\section{Analytic forces in the random-phase approximation}

The force conjugate to a nuclear coordinate $\lambda$ is $-dE/d\lambda$, and the equilibrium distance of a molecule such as CO or N$_2$ is a zero of this force. When the energy $E$ of the random-phase approximation (RPA) is evaluated on PBE orbitals, the orbitals are chosen to make the PBE energy stationary, not $E$. The derivative of $E$ therefore contains the response of the orbitals and of their energies. We reduce this response to one linear equation, shared by all nuclear coordinates, first by varying the Green's function and then by building a stationary Lagrangian from the RPA excitation energies.

\subsection{Conventions and the energy}

We use Hartree atomic units and treat a closed shell at zero temperature. The basis is a finite set of real orthonormal spin orbitals $\phi_p$ that depend smoothly on $\lambda$, for example symmetrically orthonormalised atom-centred functions. The spin-summed products $\rho_{pq}=\sum_\sigma\phi_p\phi_q$ define the Coulomb matrix
\begin{equation}
v_{pq,rs}=\iint\frac{\rho_{pq}(\mathbf r_1)\rho_{rs}(\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2
\end{equation}
and assign to each symmetric matrix $X$ a density $n_X=\sum_{pq}X_{pq}\rho_{pq}$. The matrix $h$ represents $\hat h=-\nabla^2/2+v_{\rm ext}$ with a local $v_{\rm ext}$, and $V_{nn}$ is the nuclear repulsion. A prime denotes the $\lambda$ derivative of an integral, including the motion of the basis. The trace Tr runs over spin orbitals and tr over pairs.

Let $E_{Hxc}$ be the sum of the Hartree and PBE exchange-correlation energies, a functional of the density $n_D$ of the projector $D$ on the occupied orbitals. The Kohn--Sham Hamiltonian and its kernel are
\begin{equation}
H=h+V_H+V_{xc},\quad (V_H+V_{xc})_{pq}=\frac{\partial E_{Hxc}}{\partial D_{pq}},\quad f_{pq,rs}=\frac{\partial^2E_{Hxc}}{\partial D_{pq}\partial D_{rs}}.
\end{equation}
The matrix $(fX)_{pq}=\sum_{rs}f_{pq,rs}X_{rs}$ depends on $X$ through $n_X$. Components refer to the eigenvectors of $H$ at the geometry considered, with $i,j,k$ occupied and $a,b,c$ unoccupied. We assume a gap, $\Delta_{ia}=\epsilon_a-\epsilon_i>0$, and put the zero of energy inside it. With $\int_\omega=\int_{-\infty}^{\infty}d\omega/2\pi$, taken between symmetric limits, the Kohn--Sham Green's function on the imaginary axis gives
\begin{equation}\label{eq:G}
G_s(\omega)=(i\omega-H)^{-1},\qquad D=\tfrac12+\int_\omega G_s(\omega),
\end{equation}
and the independent-particle polarisability is
\begin{equation}\label{eq:P}
P_{pq,rs}(\nu)=\int_\omega G_{s,pr}(\omega+\nu)\,G_{s,qs}(\omega).
\end{equation}
Contraction with $v$ symmetrises each pair. The orders $ia$ and $ai$ then add, and $P$ acts as the diagonal matrix $-2\Delta_{ia}/(\nu^2+\Delta_{ia}^2)$ on the pairs $ia$. It is even in $\nu$ and negative, while $v$ is positive semidefinite, so $1-vP$ is invertible.

The RPA energy is $E=E_{\rm HF}[D]+\Phi_c$, with
\begin{equation}\label{eq:E}
\begin{aligned}
E_{\rm HF}&=V_{nn}+\mathrm{Tr}[hD]+\tfrac12\sum_{pqrs}v_{pq,rs}(D_{pq}D_{rs}-D_{pr}D_{qs}),\\
\Phi_c&=\tfrac12\int_\nu\mathrm{tr}\,[\ln(1-vP)+vP].
\end{aligned}
\end{equation}
The derivative of $E_{\rm HF}$ with respect to $D$ is the Fock matrix
\begin{equation}\label{eq:F}
F=H+\Sigma_x-V_{xc},\qquad \Sigma_{x,pq}=-\sum_{rs}v_{pr,qs}D_{rs}.
\end{equation}

\subsection{First derivation: variation of the Green's function}

By Eqs.~\eqref{eq:G}--\eqref{eq:E}, $E$ is a function of $V_{nn}$, $h$, $v$ and the matrix $H$. We vary these in turn.

\paragraph{Variation at fixed $H$.}
Here $G_s$, $D$ and $P$ do not change. Define $\chi=P(1-vP)^{-1}$. Because $\delta\,\mathrm{tr}\ln A=\mathrm{tr}[A^{-1}\delta A]$, a change of $v$ gives $\delta\Phi_c=-\frac12\int_\nu\mathrm{tr}[(\chi-P)\delta v]$. The derivative at fixed $H$ is thus
\begin{equation}\label{eq:fix}
\begin{aligned}
E'_{\rm fix}&=V'_{nn}+\mathrm{Tr}[h'D]+\tfrac12\mathrm{tr}[\Gamma v'],\\
\Gamma_{pq,rs}&=D_{pq}D_{rs}-D_{pr}D_{qs}-\int_\nu(\chi-P)_{pq,rs}.
\end{aligned}
\end{equation}

\paragraph{Variation of $H$.}
At fixed $v$ the same rule for the logarithm gives
\begin{equation}
\delta\Phi_c=-\tfrac12\int_\nu\mathrm{tr}[W^c\,\delta P],\qquad W^c=(1-vP)^{-1}v-v=v\chi v.
\end{equation}
The variation of Eq.~\eqref{eq:P} has two terms, one for each Green's function. In the first we shift $\omega\to\omega-\nu$. In the second we exchange $p\leftrightarrow q$ and $r\leftrightarrow s$ and reverse $\nu$, which leaves $W^c$ unchanged. The two terms are then equal and cancel the factor $\frac12$:
\begin{equation}\label{eq:Sigma}
\begin{aligned}
\delta\Phi_c&=\int_\omega\mathrm{Tr}[\Sigma_c(\omega)\,\delta G_s(\omega)],\\
\Sigma_{c,pr}(\omega)&=-\int_\nu\sum_{qs}W^c_{pq,rs}(\nu)\,G_{s,qs}(\omega-\nu).
\end{aligned}
\end{equation}
The derivative of $\Phi_c$ with respect to the Green's function is therefore the correlation part of the $GW$ self-energy, evaluated with $G_s$.

Differentiating the inverse in Eq.~\eqref{eq:G} gives $\delta G_s=G_s\,\delta H\,G_s$ and hence $\delta D=\int_\omega G_s\,\delta H\,G_s$. The integral of a product of two poles vanishes when both lie on the same side of the gap, so that
\begin{equation}\label{eq:P0}
\delta D=P_0\,\delta H,\qquad (P_0X)_{ia}=(P_0X)_{ai}=-\frac{X_{ia}}{\Delta_{ia}},
\end{equation}
with zero occupied and unoccupied diagonal blocks. Since $H$ is diagonal, $\mathrm{Tr}[H\delta D]=0$, and Eq.~\eqref{eq:F} gives $\delta E_{\rm HF}=\mathrm{Tr}[(\Sigma_x-V_{xc})\delta D]$. We add Eq.~\eqref{eq:Sigma}, use the cyclic property of the trace and write $\Sigma^{GW}=\Sigma_x+\Sigma_c$:
\begin{equation}\label{eq:gamma}
\begin{aligned}
\frac{dE}{d\lambda}&=E'_{\rm fix}+\mathrm{Tr}\Big[\gamma\,\frac{dH}{d\lambda}\Big],\\
\gamma&=\int_\omega G_s(\omega)\,[\Sigma^{GW}(\omega)-V_{xc}]\,G_s(\omega).
\end{aligned}
\end{equation}
The matrix $\gamma$ is the change of the density matrix obtained from Dyson's equation at first order in $\Sigma^{GW}-V_{xc}$. Self-consistency has not been used so far: Eq.~\eqref{eq:gamma} holds for any real symmetric $H$ with a gap, if $V_{xc}$ stands for $H-h-V_H$.

\paragraph{The self-consistent response.}
Let $H^\lambda$ be the derivative of $H$ at fixed $D$, which consists of $h'$ and the derivatives of the Hartree and exchange-correlation integrals. The chain rule and Eq.~\eqref{eq:P0} give
\begin{equation}
\frac{dH}{d\lambda}=H^\lambda+f\frac{dD}{d\lambda}=H^\lambda+fP_0\frac{dH}{d\lambda}.
\end{equation}
This is one linear system for each coordinate. Both $f$ and $P_0$ are symmetric under the scalar product $\mathrm{Tr}[XY]$, so the inverse can be moved onto $\gamma$:
\begin{equation}
\mathrm{Tr}[\gamma\,(1-fP_0)^{-1}H^\lambda]=\mathrm{Tr}[H^\lambda\,(1-P_0f)^{-1}\gamma].
\end{equation}
Write $(1-P_0f)^{-1}\gamma=\gamma+Z$, that is, $Z=P_0f(\gamma+Z)$. By Eq.~\eqref{eq:P0} the symmetric matrix $Z$ has zero diagonal blocks, and its other elements obey the Z-vector equation
\begin{equation}\label{eq:Z}
\Delta_{ia}Z_{ia}+2\sum_{jb}f_{ia,jb}Z_{jb}=-(f\gamma)_{ia}.
\end{equation}
The matrix on the left is proportional to the Hessian of the Kohn--Sham energy with respect to orbital rotations, and we assume it to be invertible. The result is
\begin{equation}\label{eq:force}
\frac{dE}{d\lambda}=V'_{nn}+\mathrm{Tr}[h'D]+\tfrac12\mathrm{tr}[\Gamma v']+\mathrm{Tr}[(\gamma+Z)H^\lambda].
\end{equation}
Equation~\eqref{eq:Z} does not refer to $\lambda$. One solution of it gives the forces on all nuclei.

\subsection{Second derivation: a stationary Lagrangian}

This route uses no self-energy. We write the energy as an algebraic function of the orbitals and make it stationary in every variable.

\paragraph{The energy as a sum over modes.}
On the pairs $ia$ define the matrices
\begin{equation}
\Delta_{ia,jb}=\delta_{ij}H_{ab}-\delta_{ab}H_{ij},\quad K_{ia,jb}=v_{ia,jb},\quad M=\Delta^{1/2}S\Delta^{1/2},
\end{equation}
where $S=\Delta+2\cdot K$. For canonical orbitals $\Delta$ is diagonal with elements $\Delta_{ia}$. The matrix $M$ is positive definite, and its eigenvalues $\Omega_\alpha^2$ are the squared RPA excitation energies. From $\det(1-vP)=\det(\nu^2+M)/\det(\nu^2+\Delta^2)$ and the scalar integrals
\begin{equation}
\int_\nu\ln\frac{\nu^2+\Omega^2}{\nu^2+\Delta^2}=\Omega-\Delta,\qquad\int_\nu\frac{2\Delta}{\nu^2+\Delta^2}=1,
\end{equation}
we obtain
\begin{equation}\label{eq:plasmon}
\Phi_c=\tfrac12\mathrm{tr}\,[M^{1/2}-\Delta-K].
\end{equation}

To remove the square root, introduce a symmetric positive definite matrix $Q$ and the function
\begin{equation}\label{eq:J}
J(Q)=\mathrm{tr}[N\Delta]+\tfrac12\mathrm{tr}[(Q-1)K],\qquad N=\tfrac14(Q+Q^{-1}-2).
\end{equation}
Its variation is $\delta J=\frac14\mathrm{tr}[\delta Q\,(S-Q^{-1}\Delta Q^{-1})]$, which vanishes for
\begin{equation}\label{eq:Q}
QSQ=\Delta,\qquad Q=\Delta^{1/2}M^{-1/2}\Delta^{1/2}.
\end{equation}
At this point $\mathrm{tr}[QS]$ and $\mathrm{tr}[Q^{-1}\Delta]$ both equal $\mathrm{tr}\,M^{1/2}$, so the stationary value of $J$ is Eq.~\eqref{eq:plasmon}. Inserting the definition of $\Delta$ turns the first term of $J$ into $\mathrm{Tr}[TH]$, where
\begin{equation}\label{eq:T}
T_{ab}=\sum_iN_{ia,ib},\qquad T_{ij}=-\sum_aN_{ia,ja},\qquad T_{ia}=0.
\end{equation}

\paragraph{The constraint.}
A rotation among the occupied orbitals, or among the unoccupied ones, transforms $\Delta$, $K$ and $Q$ by the same orthogonal matrix and leaves the energy unchanged. The Kohn--Sham equations therefore need to be imposed just in the form $H_{ia}=0$. With a symmetric matrix of multipliers $\zeta$ whose diagonal blocks are zero, the Lagrangian is
\begin{equation}\label{eq:L}
L=E_{\rm HF}[D]+\mathrm{Tr}\big[(T+\zeta)H[D]\big]+\tfrac12\mathrm{tr}[(Q-1)K].
\end{equation}
Here $H$ and $K$ are expressed in the current orbitals. Stationarity in $\zeta$ gives $H_{ia}=0$, stationarity in $Q$ gives Eq.~\eqref{eq:Q}, and under these two conditions $L=E$.

It remains to choose $\zeta$ so that $L$ is stationary under the rotations
\begin{equation}
\delta\phi_i=\sum_a\kappa_{ia}\phi_a,\qquad\delta\phi_a=-\sum_i\kappa_{ia}\phi_i,
\end{equation}
for which $\delta D_{ia}=\delta D_{ai}=\kappa_{ia}$. Four terms contribute to $\partial L/\partial\kappa_{ia}$. The Hartree--Fock energy gives $2F_{ia}$. Rotating the indices of $H$ changes $H_{ia}$ by $\Delta_{ia}\kappa_{ia}$ and leaves the diagonal blocks unchanged at first order, which gives $2\Delta_{ia}\zeta_{ia}$. The change $f\delta D$ of the potential gives $2[f(T+\zeta)]_{ia}$. Finally, rotating the four orbitals in $K$ gives $2\Lambda_{ia}$, with
\begin{equation}\label{eq:Lam}
\Lambda_{ia}=\tfrac12\sum_{kc}\Big[\sum_b(Q-1)_{ib,kc}\,v_{ab,kc}-\sum_j(Q-1)_{ja,kc}\,v_{ij,kc}\Big].
\end{equation}
The sum of the four vanishes when
\begin{equation}\label{eq:zeta}
\Delta_{ia}\zeta_{ia}+[f(T+\zeta)]_{ia}=-F_{ia}-\Lambda_{ia}.
\end{equation}

Now $L$ is stationary in $\kappa$, $Q$ and $\zeta$, so its total derivative equals its partial derivative with respect to $\lambda$:
\begin{equation}\label{eq:dL}
\frac{dE}{d\lambda}=\frac{\partial E_{\rm HF}}{\partial\lambda}\Big|_D+\tfrac12\mathrm{tr}[(Q-1)K']+\mathrm{Tr}[(T+\zeta)H^\lambda].
\end{equation}
Define a symmetric matrix $\bar\gamma$ by
\begin{equation}\label{eq:gbar}
\bar\gamma_{ij}=T_{ij},\qquad\bar\gamma_{ab}=T_{ab},\qquad\bar\gamma_{ia}=-\frac{F_{ia}+\Lambda_{ia}}{\Delta_{ia}},
\end{equation}
and set $T+\zeta=\bar\gamma+Z$. Equation~\eqref{eq:zeta} becomes $\Delta_{ia}Z_{ia}+[f(\bar\gamma+Z)]_{ia}=0$. This is the Z-vector equation~\eqref{eq:Z}, and Eq.~\eqref{eq:dL} has the form of Eq.~\eqref{eq:force}, with $\bar\gamma$ in place of $\gamma$.

\subsection{The two results coincide}

Let $e_\alpha$ be the orthonormal eigenvectors of $M$, and put $x^\alpha=\Omega_\alpha^{-1/2}\Delta^{1/2}e_\alpha$ and $y^\alpha=\Omega_\alpha^{1/2}\Delta^{-1/2}e_\alpha$. Summed over the modes, the outer products $xx^T$, $yy^T$ and $xy^T$ give $Q$, $Q^{-1}$ and $1$. On the pairs $ia$,
\begin{equation}\label{eq:chi}
\chi=-2\Delta^{1/2}(\nu^2+M)^{-1}\Delta^{1/2}=-\sum_\alpha\frac{2\Omega_\alpha\,x^\alpha x^{\alpha T}}{\nu^2+\Omega_\alpha^2}.
\end{equation}
Hence $-\int_\nu(\chi-P)=Q-1$, and the terms in $v'$ of Eqs.~\eqref{eq:force} and \eqref{eq:dL} agree.

For a rational function of $z=i\omega$ that decays at least as $z^{-2}$ and has no pole on the imaginary axis, $\int_\omega$ is the sum of the residues in the left half plane, or minus the sum in the right. With $w^\alpha_{pq}=\sum_{kc}v_{pq,kc}x^\alpha_{kc}$, Eqs.~\eqref{eq:Sigma} and \eqref{eq:chi} then give
\begin{equation}
\Sigma_{c,pq}=\sum_\alpha\Big[\sum_j\frac{w^\alpha_{pj}w^\alpha_{qj}}{i\omega-\epsilon_j+\Omega_\alpha}+\sum_b\frac{w^\alpha_{pb}w^\alpha_{qb}}{i\omega-\epsilon_b-\Omega_\alpha}\Big].
\end{equation}
The vectors obey $Sx=\Omega y$ and $\Delta y=\Omega x$, from which
\begin{equation}
Y^\alpha_{ia}\equiv\tfrac12(x^\alpha-y^\alpha)_{ia}=-\frac{w^\alpha_{ia}}{\Delta_{ia}+\Omega_\alpha}.
\end{equation}
Each term of $\Sigma_c$ contributes three poles to the integrand of $\gamma$. Closing the contour on the side with fewer poles, we find
\begin{equation}\label{eq:blocks}
\begin{aligned}
\gamma_{ab}&=\sum_{\alpha j}Y^\alpha_{ja}Y^\alpha_{jb},\qquad\gamma_{ij}=-\sum_{\alpha b}Y^\alpha_{ib}Y^\alpha_{jb},\\
\gamma_{ia}&=-\frac1{\Delta_{ia}}\Big[F_{ia}+\sum_{\alpha b}w^\alpha_{ab}Y^\alpha_{ib}-\sum_{\alpha j}w^\alpha_{ij}Y^\alpha_{ja}\Big].
\end{aligned}
\end{equation}
The mode sums of $YY^T$ and $Yx^T$ are $N$ and $(Q-1)/2$. The first reproduces Eq.~\eqref{eq:T} and the second Eq.~\eqref{eq:Lam}, so $\gamma=\bar\gamma$. Equation~\eqref{eq:blocks} also shows that $\mathrm{Tr}\,\gamma=0$.

\subsection{Pulay terms and the optimised potential}

For the matrix $A$ of an operator $\hat A$, let $A^B_{pq}=\langle\phi'_p|\hat A|\phi_q\rangle+\langle\phi_p|\hat A|\phi'_q\rangle$ be the part of its derivative that comes from the basis. Separating $h'$ in this way turns Eq.~\eqref{eq:force} into
\begin{equation}
\begin{aligned}
\frac{dE}{d\lambda}&=V'_{nn}+\int(n_D+n_\gamma+n_Z)\,\partial_\lambda v_{\rm ext}\,d^3r+\Pi,\\
\Pi&=\mathrm{Tr}[(D+\gamma+Z)h^B]+\mathrm{Tr}[(\gamma+Z)(H^\lambda-h')]+\tfrac12\mathrm{tr}[\Gamma v'].
\end{aligned}
\end{equation}
The integral is a Hellmann--Feynman term with the relaxed density $n_D+n_\gamma+n_Z$. Every term of the Pulay contribution $\Pi$ contains the derivative of a basis function, so $\Pi=0$ in a basis that does not move.

Now replace the PBE potential by an optimised effective potential (OEP). Take $H=h+\sum_\mu u_\mu g_\mu$, where the $g_\mu$ are the matrices of local functions $g_\mu(\mathbf r)$, and choose the coefficients $u_\mu$ to make $E$ stationary. By Eq.~\eqref{eq:gamma} the condition is
\begin{equation}\label{eq:oep}
\frac{\partial E}{\partial u_\mu}=\mathrm{Tr}[\gamma g_\mu]=\int n_\gamma\,g_\mu\,d^3r=0.
\end{equation}
The Lagrangian gives the same condition: $H$ no longer depends on $D$, so $f$ drops out of Eq.~\eqref{eq:zeta}, $T+\zeta=\gamma$, and $\partial L/\partial u_\mu=\mathrm{Tr}[\gamma g_\mu]$. The response of the potential enters the force as $\sum_\mu(du_\mu/d\lambda)\mathrm{Tr}[\gamma g_\mu]$ and thus vanishes. No response equation has to be solved.

If every local potential is admitted, Eq.~\eqref{eq:oep} becomes $n_\gamma(\mathbf r)=0$, the linearised Sham--Schl\"uter equation. The source $f\gamma$ of Eq.~\eqref{eq:Z} is then zero for any density functional, and $\gamma$ has zero trace with every local operator. What remains is
\begin{equation}\label{eq:oepforce}
\frac{dE}{d\lambda}=V'_{nn}+\int n_D\,\partial_\lambda v_{\rm ext}\,d^3r+\mathrm{Tr}[Dh^B+\gamma H^B]+\tfrac12\mathrm{tr}[\Gamma v'].
\end{equation}
The Hellmann--Feynman term now contains the Kohn--Sham density. The matrix $\gamma$ survives in the Pulay terms, because by Eq.~\eqref{eq:blocks} its unoccupied block has a positive trace whenever $K\ne0$.

\subsection{Equilibrium distances of a model diatomic molecule}

For CO or N$_2$ on PBE orbitals, $\lambda$ is the bond length $R$ and the equilibrium distance is a zero of Eq.~\eqref{eq:force}. To follow each term in closed form we take a model with two electrons in two orthonormal site orbitals. It has a symmetric version, with the inversion symmetry of N$_2$, and a polar version, which lacks it as CO does. Its numbers belong to the model and are not predictions for these molecules.

The site energies are $\mp d/2$, the hopping element is $-t$, and the interaction is an on-site repulsion $U$. We assume
\begin{equation}
t=t_0e^{-(R-R_0)/\ell},\qquad U=U_0-\xi t,\qquad V_{nn}=A\,(t/t_0)^2.
\end{equation}
The role of PBE is played by the assumed functional $E_{xc}=-c_x(n_1^{4/3}+n_2^{4/3})$ of the site occupations $n_{1,2}=1\pm m$. The assumed parameters are $R_0=2$ bohr, $\ell=1$ bohr, $\xi=0.4$ and, in hartree, $t_0=0.25$, $U_0=0.5$, $A=0.25$ and $c_x=0.5$. We assume $d=0$ for the symmetric version and $d=0.4$ hartree for the polar one.

Write $m=\cos\theta$ and $s=\sin\theta$. The orbitals are $\phi_i=(\cos\frac\theta2,\sin\frac\theta2)$ and $\phi_a=(-\sin\frac\theta2,\cos\frac\theta2)$, the gap is $\Delta=2t/s$, and the difference of the Kohn--Sham site energies is $\eta=m\Delta$. Self-consistency requires
\begin{equation}\label{eq:scf}
\eta=d-2Um+\tfrac{4}{3}c_x\big[(1+m)^{1/3}-(1-m)^{1/3}\big].
\end{equation}
The singlet pair has $K=Us^2$, and the triplet pairs have $K=0$. Thus $\Omega^2=\Delta(\Delta+2Us^2)$, the singlet element of $Q$ is $q=\Delta/\Omega$, and
\begin{equation}\label{eq:Emodel}
E=V_{nn}-2ts-dm+\tfrac12U(1+m^2)+\tfrac12(\Omega-\Delta-Us^2).
\end{equation}
The integrals $v_{aa,ia}=-v_{ii,ia}=Ums/2$ give $\Lambda_{ia}=(q-1)Ums/2$, and $F_{ia}=s(d-\eta-Um)/2$. For each spin, Eq.~\eqref{eq:gbar} becomes
\begin{equation}
\gamma_{aa}=-\gamma_{ii}=\frac{(\Omega-\Delta)^2}{8\Omega\Delta},\qquad\gamma_{ia}=-\frac{s}{2\Delta}\big[d-\eta-Um(2-q)\big].
\end{equation}
Summed over spin, $\gamma$ adds the occupation $n_\gamma=-2(m\gamma_{aa}+s\gamma_{ia})$ to site 1 and removes it from site 2. With the kernel averaged over the sites, $\bar f=U-\frac{2}{9}c_x(n_1^{-2/3}+n_2^{-2/3})$, Eq.~\eqref{eq:Z} has the solution
\begin{equation}
Z_{ia}=\frac{s\bar f\,n_\gamma}{\Delta+2\bar f s^2}.
\end{equation}
The matrix $H^\lambda$ has off-diagonal elements $-t'$ and diagonal elements $U'n_{1,2}$. Equation~\eqref{eq:force} therefore reads
\begin{equation}\label{eq:Gmodel}
\begin{aligned}
\frac{dE}{dR}={}&V'_{nn}-2t's+\tfrac12U'\big[1+m^2+(q-1)s^2\big]\\
&+4t'(s\gamma_{aa}-m\gamma_{ia})+2U'm\,n_\gamma\\
&-4mZ_{ia}(t'+U's).
\end{aligned}
\end{equation}
The three lines are $E'_{\rm fix}$, the $\gamma$ term and the $Z$ term. The table gives the distance, in bohr, at which the sum of the terms kept is zero. Its last row is the minimum of Eq.~\eqref{eq:Emodel} along the solution of Eq.~\eqref{eq:scf}, found without $\gamma$ or $Z$.

\begin{center}
\begin{tabular}{lcc}
\hline
Terms kept & Symmetric & Polar\\
\hline
$E'_{\rm fix}$ & 1.9384 & 2.0116\\
$E'_{\rm fix}$ and $\gamma$ & 1.9956 & 2.0083\\
$E'_{\rm fix}$, $\gamma$ and $Z$ & 1.9956 & 2.0234\\
\hline
Minimum of $E$ & 1.9956 & 2.0234\\
\hline
\end{tabular}
\end{center}

The full gradient vanishes at the minimum in both versions. At the polar minimum $m=0.450$ and $n_\gamma=-0.142$, and omitting $Z$ shortens the bond by 0.0151 bohr. In the symmetric version $m=0$ and $Z=0$, since on two sites a density that is even under inversion and sums to zero must vanish. In N$_2$ inversion symmetry makes $n_\gamma(\mathbf r)$ even without forcing it to vanish, so it does not remove Eq.~\eqref{eq:Z}.

Which terms does the gradient need in order to vanish at the minimum of $E$? The figure follows the first line of Eq.~\eqref{eq:Gmodel}, the first two lines and all three as functions of $R$ for the polar version, $d=0.4$ hartree, with $m$ from Eq.~\eqref{eq:scf} at each distance. Adding the $\gamma$ term alone moves the zero away from the minimum, from 2.0116 to 2.0083 bohr, and only the curve that includes $Z$ crosses zero at the minimum, 2.0234 bohr.

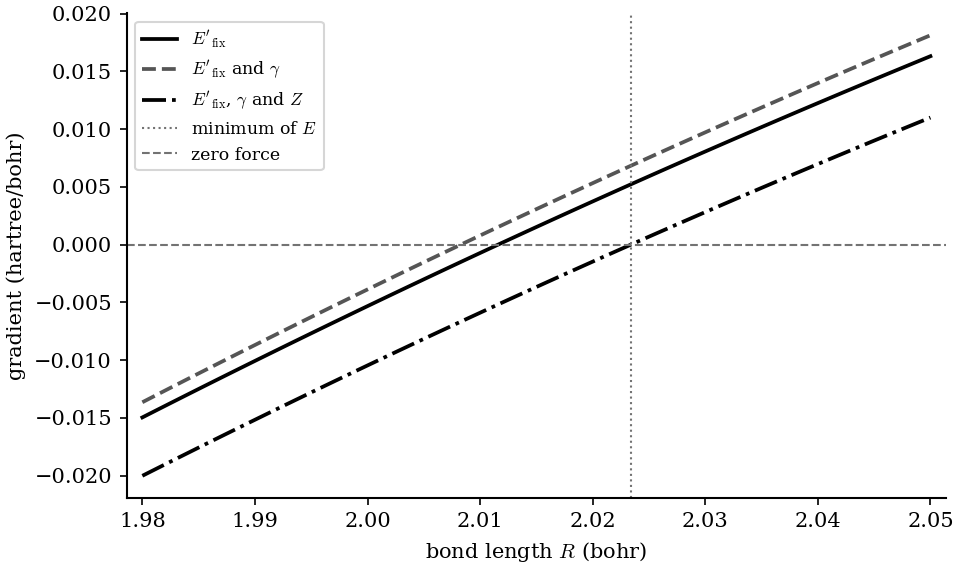

For the OEP of the model, $\partial E/\partial\eta=-n_\gamma=0$ replaces Eq.~\eqref{eq:scf}. Then $Z_{ia}=0$, and the second line of Eq.~\eqref{eq:Gmodel} reduces to $4t'\gamma_{aa}/s$. In the polar version at $R=2.3$ bohr the OEP has $m=0.388$, and the gradient is 0.0697 hartree/bohr, of which this term contributes $-0.0272$ hartree/bohr. It survives because the hopping is not local in the sites, as the term $\mathrm{Tr}[\gamma H^B]$ survives in Eq.~\eqref{eq:oepforce}.

\subsection{What each route assumes}

Both routes assume a closed shell with a gap, a finite real orthonormal basis that is smooth in $\lambda$, and a positive semidefinite interaction. Both assume that the Kohn--Sham equations are satisfied and that $E_{Hxc}$ is twice continuously differentiable. The kernel $f$ must be that of the functional which generated the orbitals, because it enters through $dH/d\lambda$. The matrix in Eq.~\eqref{eq:Z} must be invertible; by the implicit function theorem this makes $D$ differentiable in $\lambda$.

The first route assumes that the correlation energy depends on the orbitals and their energies through $G_s$, as a differentiable functional. The gap keeps $G_s$ bounded on the imaginary axis and permits differentiation under the integrals. No eigenvector is differentiated, so degenerate levels on one side of the gap, such as the $\pi$ pairs of a linear molecule, need no separate treatment. The route does not assume that $G_s$ solves Dyson's equation with $\Sigma^{GW}$. The RPA form was used to identify $\Sigma_c$ and $\Gamma$, and the remaining steps hold for any differentiable $\Phi_c$ with its own derivatives.

The second route assumes an interaction that is independent of frequency, so that the energy is a sum over the eigenvalues of a finite matrix. It needs $\Delta$ and $S$ to be positive definite, so that $Q$ exists. It also needs invariance under rotations within the occupied and within the unoccupied space, which reduces the constraints to $H_{ia}=0$. If some occupied orbitals are left out of the pairs $ia$, this invariance is lost, and the elements of $H$ between omitted and retained orbitals must be added as constraints. The route does not use Eq.~\eqref{eq:Sigma}, so the equality $\gamma=\bar\gamma$ confirms the sign and the factor of the self-energy in the force.

The removal of the response at the OEP requires, on either route, that a stationary potential exist and vary smoothly with $\lambda$. With a finite set of functions $g_\mu$, the term $\int n_\gamma\,\partial_\lambda v_{\rm ext}\,d^3r$ vanishes if $\partial_\lambda v_{\rm ext}$ lies in their span, and Eq.~\eqref{eq:oepforce} rests on the stronger condition $n_\gamma=0$. The PBE equations impose neither condition, so on PBE orbitals the force is given by Eq.~\eqref{eq:force} with $Z$ from Eq.~\eqref{eq:Z}.